Ballistic-to-diffusive crossover of wire resistance: a wrong derivation and its repair

The resistance of a wire with incoherent scattering contains a backscattering length λ. The attempt in Section 2 sets λ equal to the bulk mean free path l and is wrong: it overestimates the resistance per unit length of a three-dimensional free-electron metal by one third. The correct identification, derived in Section 5, is λ = (4/3)l.

1. Model and conventions

A straight wire of length L and uniform cross-section A runs along x between two reservoirs. Four premises hold throughout.

(a) The electrons are free, with mass m, two spin states and density n = k_F³/(3π²). The Fermi velocity is v_F = ħk_F/m, the Fermi energy is E_F = ħ²k_F²/(2m), and e > 0 is the elementary charge. The gas is degenerate, and transport is evaluated at E_F.

(b) The width, the height and the mean free path are large compared with 1/k_F, so states are counted as a continuum and electrons follow classical paths between collisions. The walls reflect specularly and therefore conserve the axial velocity.

(c) Collisions are elastic and isotropic. They occur at the rate 1/τ, and each sends the electron into a direction drawn uniformly from the whole sphere. The mean free path l = v_Fτ is the mean distance along the trajectory between collisions. Scattering is incoherent, so the probabilities of different paths add.

(d) Each reservoir absorbs every electron that reaches it and fills the states entering the wire up to its own electrochemical potential. The voltage V between the reservoirs is small enough for linear response, and R = V/I is the two-terminal resistance at current I.

Under these premises the Landauer formula gives

R = R₀/T,  R₀ = h/(2e²M).  (1)

Here M is the number of transverse modes at E_F, not counting spin, T is the transmission probability averaged over the modes, and R₀ is the ballistic resistance. The transverse wave vectors of the propagating modes fill a disc of radius k_F, with one mode per area (2π)²/A. Hence

M = k_F²A/(4π),  R₀A = 2πh/(e²k_F²).  (2)

For the numbers, a copper interconnect of length L = 1 μm at the temperature Θ = 300 K is represented by a model line that obeys (a) to (d), with m the free-electron mass. It has an assumed width of 20 nm, an assumed height of 40 nm, an assumed density n = 8 × 10²⁸ m⁻³ and an assumed mean free path l = 40 nm at that temperature. All numerical results belong to this model and are not properties of copper.

These inputs give k_F = 13.3 nm⁻¹, E_F = 6.77 eV, M = 1.13 × 10⁴ and R₀ = 1.14 Ω. The product of k_F and the width is 267, and k_F l = 533, in keeping with premise (b).

2. The attempt (wrong)

Describe the electrons as two streams, one moving to the right and one to the left. Give each segment of the wire a single transmission probability, the same from both sides and independent of the angular distribution of the electrons that enter it. This additional premise will be called the two-stream closure.

Join two segments with transmissions T₁ and T₂. An electron can cross both directly, or after any number of round trips between them, each of which has the probability (1 − T₁)(1 − T₂). Adding the probabilities gives a geometric series with the sum

T₁₂ = T₁T₂/[1 − (1 − T₁)(1 − T₂)].  (3)

Taking the reciprocal and subtracting 1 yields

(1 − T₁₂)/T₁₂ = (1 − T₁)/T₁ + (1 − T₂)/T₂.

The ratio of reflection to transmission is therefore additive. In a uniform wire it is proportional to the length, and the constant of proportionality defines the backscattering length λ:

(1 − T)/T = L/λ,  T = λ/(λ + L).  (4)

Inserting (4) into (1) gives

R = R₀(1 + L/λ).  (5)

It remains to find λ, and here the attempt argues wrongly as follows. By (4), a short segment dx reflects the fraction dx/λ of the electrons. An electron collides with probability dx/l in a distance dx. Equating the two probabilities gives

λ = l  (wrong),  (W1)

and with it

R_W = R₀(1 + L/l)  (wrong).  (W2)

The model line has L/l = 25, so the wrong answer is R_W = 29.7 Ω.

3. The symptom

Equation (W2) tends to R₀ for L → 0 and grows linearly with L. Equation (5) has both properties for any λ, so neither property tests (W1). The test lies in the coefficient of L. Specular walls do not relax the axial momentum, and so a long wire must have the resistivity of the bulk metal.

The resistivity implied by the attempt is A times the slope of (W2). With (2),

ρ_W = R₀A/l = 2πh/(e²k_F²l).  (6)

For isotropic collisions the momentum relaxation time equals τ. The Drude resistivity of the same electrons, with the same collisions, is then

ρ_D = m/(ne²τ) = ħk_F/(ne²l) = 3πh/(2e²k_F²l),  (7)

where the last form uses n = k_F³/(3π²) and h = 2πħ. Dividing (6) by (7) gives

ρ_W/ρ_D = 4/3.  (8)

One metal has acquired two resistivities: for the model line, ρ_W = 22.8 Ω nm and ρ_D = 17.1 Ω nm. The ratio (8) is independent of k_F, A and l, so no choice of parameters removes the conflict. Nor can an added contact resistance remove it, because a term independent of L leaves the slope unchanged.

The same symptom appears in the diffusion constant D. The density of states per volume at E_F, including spin, is ν = 3n/(2E_F) = k_F²/(π²ħv_F). The Einstein relation 1/ρ = e²νD, applied to the resistivity ρ = R₀A/λ that follows from (5), gives D = v_Fλ/4. The attempt therefore predicts D = v_F l/4. By premise (c), however, each collision erases the memory of the direction, so the autocorrelation of the axial velocity is (v_F²/3)exp(−t/τ). Its integral over the time t from 0 to ∞ is D = v_F l/3.

4. The faulty line

Equations (1) to (5) do not contain l, and the conflict enters with (W1). That line equates the probability of a collision per unit path length with the probability of reversal per unit axial distance.

Let u = cos θ, where θ is the angle between the velocity and the x axis. An electron with u > 0 travels a path dx/u in crossing a segment dx, and it collides there with probability dx/(lu). Half of these collisions send it backward, so its probability of reversal is dx/(2lu). Each direction thus has its own backscattering length, 2lu. A single λ has to be an average over directions, with weights set by the way the current is distributed among them.

To find the weights, let f(x,u) be the occupation of the states whose total energy lies between the two electrochemical potentials, with the left reservoir the higher one. At fixed total energy and in linear response, the stationary Boltzmann equation for premise (c) is

lu ∂f/∂x = f₀ − f,  f₀(x) = (1/2)∫₋₁¹ f du.  (9)

Premise (d) supplies the boundary conditions f(0,u) = 1 and f(L,−u) = 0 for u > 0. From here on take 0 < u ≤ 1, and split f into its even and odd parts,

s = [f(x,u) + f(x,−u)]/2,  a = [f(x,u) − f(x,−u)]/2.

Then f₀ = ∫₀¹ s du. The difference and the sum of (9) at u and −u give

lu ∂s/∂x = −a,  lu ∂a/∂x = f₀ − s,  (10)

with s = 1 − a at x = 0 and s = a at x = L.

A mode with direction cosine u has a transverse wave vector of squared length k_F²(1 − u²). The fraction of modes in the interval du is therefore 2u du. Every fully occupied mode carries the same current, so the two streams, in units of V/R₀, are

j₊ = 2∫₀¹ u f(x,u) du,  j₋ = 2∫₀¹ u f(x,−u) du.

The net current is

j = j₊ − j₋ = 4∫₀¹ ua du.  (11)

Integrating the second of equations (10) over u shows that j is independent of x. At x = L there is no left-moving stream, so j = T.

In the two-stream picture a segment dx reflects the fraction dx/λ of each stream, which means dj₊/dx = −(j₊ − j₋)/λ. Integrating (9) over positive u gives instead l dj₊/dx = −2∫₀¹ a du. The two statements agree if λ has the local value λ_loc defined by

1/λ_loc = [∫₀¹ a du]/[2l∫₀¹ ua du].  (12)

This is the average of the reversal probability per length, 1/(2lu), with the weight ua, which is the share of the net current carried in the direction u.

In the limit L → 0 the right-moving states are full and the left-moving states are empty, so a = 1/2 for every u. The normalised weight is then 2u du, and (12) gives λ_loc = l: the longer oblique paths and the one-half chance of reversal compensate each other. Line (W1) thus describes the angular distribution that the reservoirs inject. Its fault is to apply that value along the whole wire, although collisions change the distribution.

5. The mended derivation

Keep (5), and determine λ from the distribution that carries a steady current far from the contacts. For a uniform gradient γ and a constant C, take

f = C − γ(x − lu),  (13)

with u of either sign. Its angular mean is f₀ = C − γx. Both sides of (9) then equal −γlu, so (13) solves the Boltzmann equation. Its odd part is a = γlu.

The net current is now distributed with the normalised weight 3u² du in place of 2u du. Less of it is carried by grazing directions, which have the shortest backscattering lengths. Equation (12) becomes

1/λ_loc = ∫₀¹ 3u² du/(2lu) = 3/(4l).

This value is independent of x, and the backscattering length of the long wire is

λ = (4/3)l.  (14)

The same solution reproduces the Drude law. By (11) it carries j = (4/3)γl, that is, a current I = (4/3)γlV/R₀. The electrochemical potential follows f₀, so the voltage drop per unit length is γV. The resistance per unit length is their ratio, 3R₀/(4l), and by (2) and (7) this equals ρ_D/A.

Equivalently, (14) follows from matching the conductivity of the long wire, (2e²/h)(M/A)λ, to the Drude conductivity 1/ρ_D:

e²k_F²λ/(2πh) = 2e²k_F²l/(3πh).

The factors e²k_F²/(πh) cancel and leave λ/2 = 2l/3. The diffusion constant v_Fλ/4 becomes v_F l/3, so both forms of the symptom disappear.

The mended crossover formula is

R = [h/(2e²M)][1 + 3L/(4l)] = R₀ + ρ_D L/A.  (15)

It rests on premises (a) to (d) and on the two-stream closure. For L ≪ λ it tends to the ballistic resistance, and for L ≫ λ its ratio to the Drude resistance tends to 1. The two terms are equal at L = λ = (4/3)l, which is the crossover length.

6. Bounds without the two-stream closure

Section 4 shows that λ_loc depends on the angular distribution, whereas (15) uses one constant. The effect of this closure can be bounded directly from (10). For two functions p(x,u) and q(x,u), define the scalar product

⟨p,q⟩ = ∫₀¹ u[p(0,u)q(0,u) + p(L,u)q(L,u)] du + (1/l)∫₀ᴸ dx ∫₀¹ pq du.

Its weights are positive, so it obeys the Cauchy–Schwarz inequality.

Two identities are needed. For the first, combine equations (10) into

lu ∂(sa)/∂x = −a² − s(s − f₀),

divide by l, and integrate over x and u. By the boundary conditions and (11), the left side becomes ∫₀¹ u[a(0,u)² + a(L,u)²] du − T/4. On the right, ∫₀¹ s(s − f₀) du equals ∫₀¹ (s − f₀)² du, because s − f₀ has zero mean. Hence

T/4 = ⟨a,a⟩ + (1/l)∫₀ᴸ dx ∫₀¹ (s − f₀)² du ≥ ⟨a,a⟩.  (16)

For the second, multiply the first of equations (10) by u/l and integrate over x and u. The left side becomes ∫₀¹ u²[a(0,u) + a(L,u)] du − 1/3, so that

⟨a,u⟩ = 1/3.  (17)

An upper bound on the resistance follows from ⟨a,u⟩² ≤ ⟨a,a⟩⟨u,u⟩. Direct integration gives ⟨u,u⟩ = 1/2 + L/(3l). With (16) and (17),

1/9 ≤ (T/4)[1/2 + L/(3l)],

which is 1/T ≤ 9/8 + 3L/(4l).

For a lower bound, use ∫₀¹ ua du = T/4 at each x. The Cauchy–Schwarz inequality for the integral over u, with the integrand factorised in two ways, gives

∫₀¹ ua² du ≥ 2(T/4)²,  ∫₀¹ a² du ≥ 3(T/4)².

Apply the first at the two ends and the second along the wire. Then (16) yields T/4 ≥ (T/4)²(4 + 3L/l), which is 1/T ≥ 1 + 3L/(4l).

The resistance R_B that follows from the Boltzmann equation (9) therefore satisfies

R₀[1 + 3L/(4l)] ≤ R_B ≤ R₀[9/8 + 3L/(4l)].  (18)

The lower bound is the mended formula (15). At every length, the closure underestimates R_B by at most R₀/8. Both bounds have the slope 3R₀/(4l), so any constant λ other than (4/3)l takes (5) outside them at sufficiently large L. In particular, (W2) exceeds the upper bound when L/(4l) > 1/8, that is, for every wire longer than l/2.

7. Size of the error

Within the two-stream closure, the error of the attempt is its deviation from (15). Subtracting (15) from (W2) gives the absolute and relative errors in this sense:

R_W − R = R₀L/(4l),  (R_W − R)/R = L/(4l + 3L).  (19)

The relative error vanishes in the ballistic limit, rises monotonically with L and tends to 1/3 in the diffusive limit.

At the temperature Θ the Landauer conductance is averaged over the energy E, with the negative derivative of the Fermi function as the weight. Take l to be independent of energy, so that T is independent of energy too. By (2), M is proportional to E, and for k_BΘ ≪ E_F the average multiplies the conductance by μ/E_F, where μ is the chemical potential. At fixed n, the Sommerfeld expansion to second order gives μ/E_F = 1 − (π²/12)(k_BΘ/E_F)². For the model line this factor differs from 1 by 1.2 × 10⁻⁵ and is left out of the resistances below. It multiplies the wrong and the mended conductance alike and cancels from the relative error.

For the model line of length 1 μm at 300 K, the backscattering length is λ = 53.3 nm, where the attempt used 40 nm. The attempt thus places the crossover at a length that is too short by one quarter. The transmission is T = 0.0506, against the wrong value 0.0385.

The mended resistance is R = 22.5 Ω, made up of the ballistic term 1.14 Ω and the Drude term 21.4 Ω. The wrong value, 29.7 Ω, exceeds R by 7.13 Ω, or 31.6%. At a fixed line capacitance, the product of resistance and capacitance is too high by the same percentage.

By (18), the closure accounts for at most 0.143 Ω, or 0.63% of R. Measured against R_B, the attempt is too high by between 30.8% and 31.6%.

The table compares the results for several lengths of the same model line. Its last column is the relative error (19), measured against R from (15).

L (nm)    R from (15) (Ω)    Upper bound (18) (Ω)    Wrong R_W (Ω)    Error (%)
10    1.35    1.50    1.43    5.3
40    2.00    2.14    2.28    14.3
200    5.42    5.56    6.85    26.3
1000    22.53    22.68    29.66    31.6
5000    108.10    108.24    143.75    33.0

In the first row L < l/2, and the wrong value lies within the bounds (18), so these bounds cannot expose the slip at that length. In the other rows it lies above the upper bound.

The relative excess over the mended resistance (15) is plotted against L for the wrong formula (W2) and for the upper bound (18), with l = 40 nm held fixed. The excess of R_B lies between zero and the curve of the bound, which falls from 1/8 in the ballistic limit towards zero in the diffusive limit. The error of the attempt crosses that curve at L = l/2 = 20 nm, reaches half of its limiting value at L = λ and tends to 1/3 in a long wire.

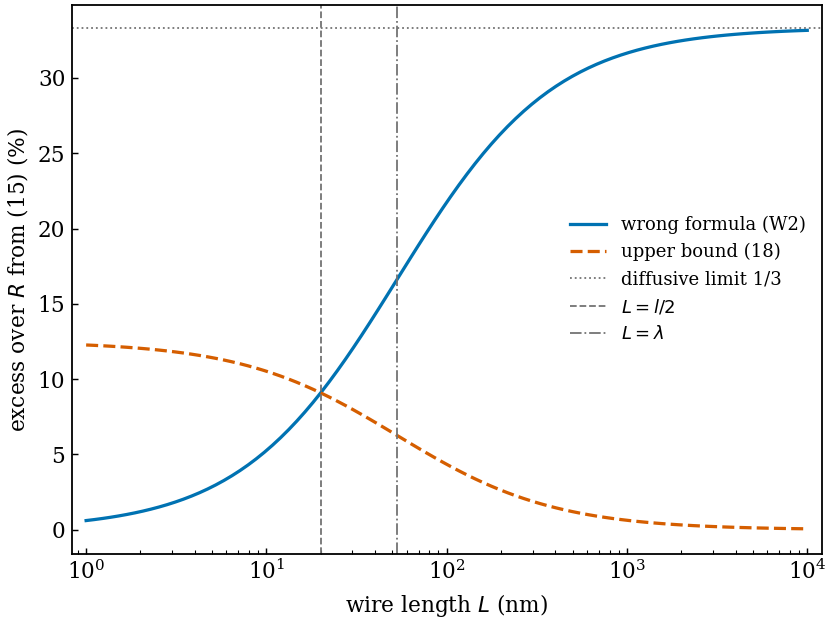

The relative error (19) depends on the ratio L/l and is independent of the assumed density and cross-section. For the line of length 1 μm, halving the assumed mean free path changes it to 32.5%, and doubling the mean free path changes it to 30.1%.

Within the two-stream closure, the slip also corrupts the inverse problem of finding l from the resistance. A straight-line fit of (15) against L has the intercept R₀ and the slope R₀/λ, so the ratio of intercept to slope is λ. Reading this ratio as the mean free path would give 53.3 nm for the model line, one third too much. For a resistance that obeys (15), the mean free path is three quarters of the ratio, l = 40 nm.